# Bending stiffness in a tensioned rectangular membrane

## Statement

A flat film of thickness $h$ and density $\rho$ covers the rectangle $0<x<a$, $0<y<b$ under uniform equal biaxial tensile stress $\sigma$. If bending stiffness is set to zero, then

$$f^{(0)}_{mn}=\frac12\sqrt{\frac{\sigma}{\rho}}\sqrt{\frac{m^2}{a^2}+\frac{n^2}{b^2}},\qquad m_{\rm eff}^{(0)}=\frac M4,\qquad M=\rho hab,$$

with $m,n=1,2,\dots$ The effective mass refers to the displacement of an antinode of the product mode. At fixed $\sigma$ the frequencies do not depend on $h$.

The assumption examined here is **zero bending stiffness**. Let the film be a cubic crystal with a (001) surface, its cube axes along the edges and all edges rigidly clamped. Define the bending length

$$\ell=h\sqrt{\frac{Q_{11}}{12\sigma}},\qquad Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

For fixed $m,n$ and $\ell/a,\ell/b\to0$, the first corrections are

$$\frac{\Delta f_{mn}}{f^{(0)}_{mn}}=2\ell\,\frac{m^2/a^3+n^2/b^3}{m^2/a^2+n^2/b^2},\qquad
m_{\rm eff}=\frac M4\left(1-\frac{2\ell}{a}-\frac{2\ell}{b}\right).$$

For a square, every frequency rises by the same fraction $2\ell/a$, and the effective mass falls by the fraction $4\ell/a$. At fixed $\sigma$ both fractions are proportional to $h$. The mass formula refers to a reduced model whose shape is the product $X_m(x)Y_n(y)$ defined below.

The premises are small deflections, thin-plate (Kirchhoff) kinematics, linear elasticity, no surrounding gas and no rotary inertia.

## Size for an aluminium film

The model film is 1 µm thick and covers a square cavity of side 500 µm. It has an assumed stress of 100 MPa and an assumed density of 2700 kg/m³. Its elastic constants are the compiled room-temperature values for fcc aluminium listed by Blaschke: $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. They give $Q_{11}=$ 72.6 GPa and $\ell=$ 7.78 µm.

| Quantity, fundamental mode | Zero stiffness | With first correction | Change |
|---|---|---|---|
| Frequency (kHz) | 272.2 | 280.6 | +3.11 % |
| Effective mass (kg) | 1.69 × 10⁻¹⁰ | 1.58 × 10⁻¹⁰ | −6.22 % |

The bounds proved below place the fundamental frequency of the full clamped-plate model between 3.33 % and 3.48 % above the membrane value. The first-order shift lies below this interval. These results belong to the model with its assumed stress and density; the fractional changes do not depend on the density.

## Where the assumption enters

For a thin film the normal stress through the thickness vanishes. Eliminating the corresponding strain gives the in-plane moduli $Q_{11}$ above, $Q_{12}=C_{12}-C_{12}^2/C_{11}$ and $Q_{66}=C_{44}$. Integration of the bending strain energy through the thickness gives the stiffnesses $D_{ij}=Q_{ij}h^3/12$ and the energy

$$U_b=\frac12\iint\left[D_{11}(w_{xx}^2+w_{yy}^2)+2D_{12}w_{xx}w_{yy}+4D_{66}w_{xy}^2\right]dx\,dy .$$

Here $w$ is the deflection and subscripts $x,y$ on it denote derivatives. The tension contributes

$$U_t=\frac{\sigma h}{2}\iint(w_x^2+w_y^2)\,dx\,dy.$$

The membrane result follows when $U_b$ is dropped. The equation of motion is then of second order in space and admits the single edge condition $w=0$. Its modes are products of sines, with nonzero slope along the edges. The mean of each squared sine is $1/2$, which gives the factor $1/4$ in the effective mass.

A clamped edge also requires zero normal slope. Restoring $U_b$ raises the order to four and makes this second condition possible.

## Proof of the frequency correction

**Reduction.** For a clamped $w$, two integrations by parts give $\iint w_{xx}w_{yy}\,dx\,dy=\iint w_{xy}^2\,dx\,dy$. Since $D_{11}=\sigma h\ell^2$, equating the maximum potential and kinetic energies gives

$$\frac{\rho\omega^2}{\sigma}=\frac{\iint\left[\ell^2(w_{xx}^2+w_{yy}^2)+w_x^2+w_y^2+2\eta\ell^2w_{xy}^2\right]dx\,dy}{\iint w^2\,dx\,dy},\qquad \eta=\frac{Q_{12}+2C_{44}}{Q_{11}},$$

where $\omega=2\pi f$. The stationary values of this quotient are the plate eigenvalues.

**One direction.** Without the $\eta$ term the problem separates. Let $X_m$ and $\Lambda_m(a)$ be the eigenfunctions and eigenvalues of

$$\ell^2X''''-X''=\Lambda X,\qquad X=X'=0\ \text{at}\ x=0,a.$$

The solutions combine trigonometric functions of wavenumber $q$ with hyperbolic functions of decay rate $p$, where

$$\Lambda=q^2(1+\ell^2q^2),\qquad p^2=q^2+\frac1{\ell^2}.$$

The clamping conditions for modes even and odd about the midpoint are, respectively,

$$q\tan\frac{qa}{2}=-p\tanh\frac{pa}{2},\qquad \frac1q\tan\frac{qa}{2}=\frac1p\tanh\frac{pa}{2}.$$

Replacing $\tanh(pa/2)$ by 1 leaves an error of order $e^{-pa}$. Both conditions then become

$$qa=m\pi+2\delta,\qquad \tan\delta=\frac qp=\frac{q\ell}{\sqrt{1+q^2\ell^2}} .$$

Thus $\delta=q\ell+O(\ell^3)$, so $q=m\pi/(a-2\ell)$ to first order in $\ell$. Each clamped edge acts as a membrane edge moved inward by $\ell$. The factor $1+\ell^2q^2$ contributes at second order, hence

$$\Lambda_m(a)=\left(\frac{m\pi}{a}\right)^2\left[1+\frac{4\ell}{a}+O\!\left(\frac{\ell^2}{a^2}\right)\right].$$

**Two directions.** Let $Y_n$ be the corresponding functions on $0<y<b$, normalise all $X_m$ and $Y_n$ to unit square integral, and write a finite sum $w=\sum c_{mn}X_mY_n$. For any clamped function $g$,

$$\int g'^2\,dx\le\int(\ell^2g''^2+g'^2)\,dx.$$

Applying this first in $x$ and then in $y$ gives

$$0\le\iint w_{xy}^2\,dx\,dy\le\sum_{m,n}\Lambda_m(a)\Lambda_n(b)c_{mn}^2 .$$

The stated elastic constants make $\eta$ positive. By the min–max theorem, the plate eigenvalues, counted in ascending order with multiplicity, lie between the equally ordered values of

$$\Lambda_m(a)+\Lambda_n(b)\quad\text{and}\quad\Lambda_m(a)+\Lambda_n(b)+2\eta\ell^2\Lambda_m(a)\Lambda_n(b).$$

The two sets differ at order $\ell^2$, so they fix the same first-order term. Modes are labelled by this ordering. Therefore

$$\frac{\rho\omega_{mn}^2}{\sigma}=\pi^2\left[\frac{m^2}{a^2}\left(1+\frac{4\ell}{a}\right)+\frac{n^2}{b^2}\left(1+\frac{4\ell}{b}\right)\right]+O(\ell^2),$$

and expansion of the square root gives the stated frequency correction. For the square's fundamental mode, with $\Lambda_1=\Lambda_1(a)$, the bounds are

$$\frac{a\sqrt{\Lambda_1}}{\pi}\le\frac{f_{11}}{f^{(0)}_{11}}\le\frac{a\sqrt{\Lambda_1(1+\eta\ell^2\Lambda_1)}}{\pi}.$$

Solving the even clamping condition for its lowest root gives the numerical interval above.

## Proof of the mass correction

Now scale $X_m$ to unit magnitude at an interior antinode. Up to exponentially small terms, its trigonometric part is $\sin(qx-\delta)$. Since $qa=m\pi+2\delta$,

$$\int_0^a\sin^2(qx-\delta)\,dx=\frac a2-\frac{\sin2\delta}{2q}=\frac a2-\ell+O(\ell^3).$$

The hyperbolic part has amplitude of order $\ell$ in edge layers of width of order $\ell$. The sine is also of order $\ell$ there, so the layers change the integral by $O(\ell^3)$. The kinetic energy of the product shape then gives

$$m_{\rm eff}=\rho h\left(\frac a2-\ell\right)\left(\frac b2-\ell\right)+O(\ell^3),$$

whose first-order part is the stated result.

## The role of the edge slope

Suppose the edges are hinged, with $w=0$ and zero normal bending moment. The product of sines remains an eigenfunction, and for the square's fundamental mode the quotient gives

$$\frac{f_{11}}{f_{11}^{(0)}}=\sqrt{1+(1+\eta)\frac{\pi^2\ell^2}{a^2}} .$$

The correction now starts at order $\ell^2/a^2$. In the aluminium model it is 0.255 %, against 3.11 % from the first-order clamped formula. The term linear in $\ell$ comes from the zero-slope condition at the edges.

For thin films the hinged curve is nearly flat, whereas both clamped bounds follow the straight first-order line before rising above it. The curves give the fractional rise of the fundamental frequency over the membrane value as the thickness $h$ varies, for the square aluminium film with side 500 µm and stress 100 MPa held fixed. The full clamped-plate result lies between the two bounds, which separate as the film thickens.

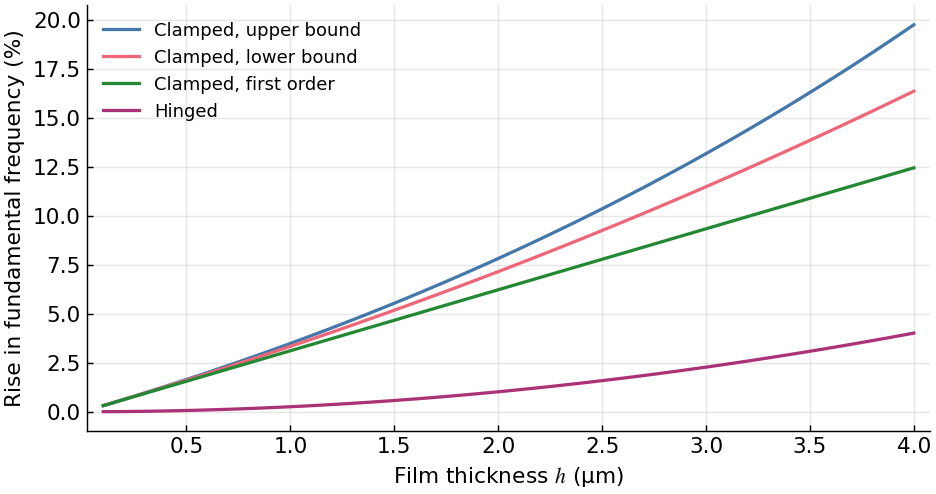

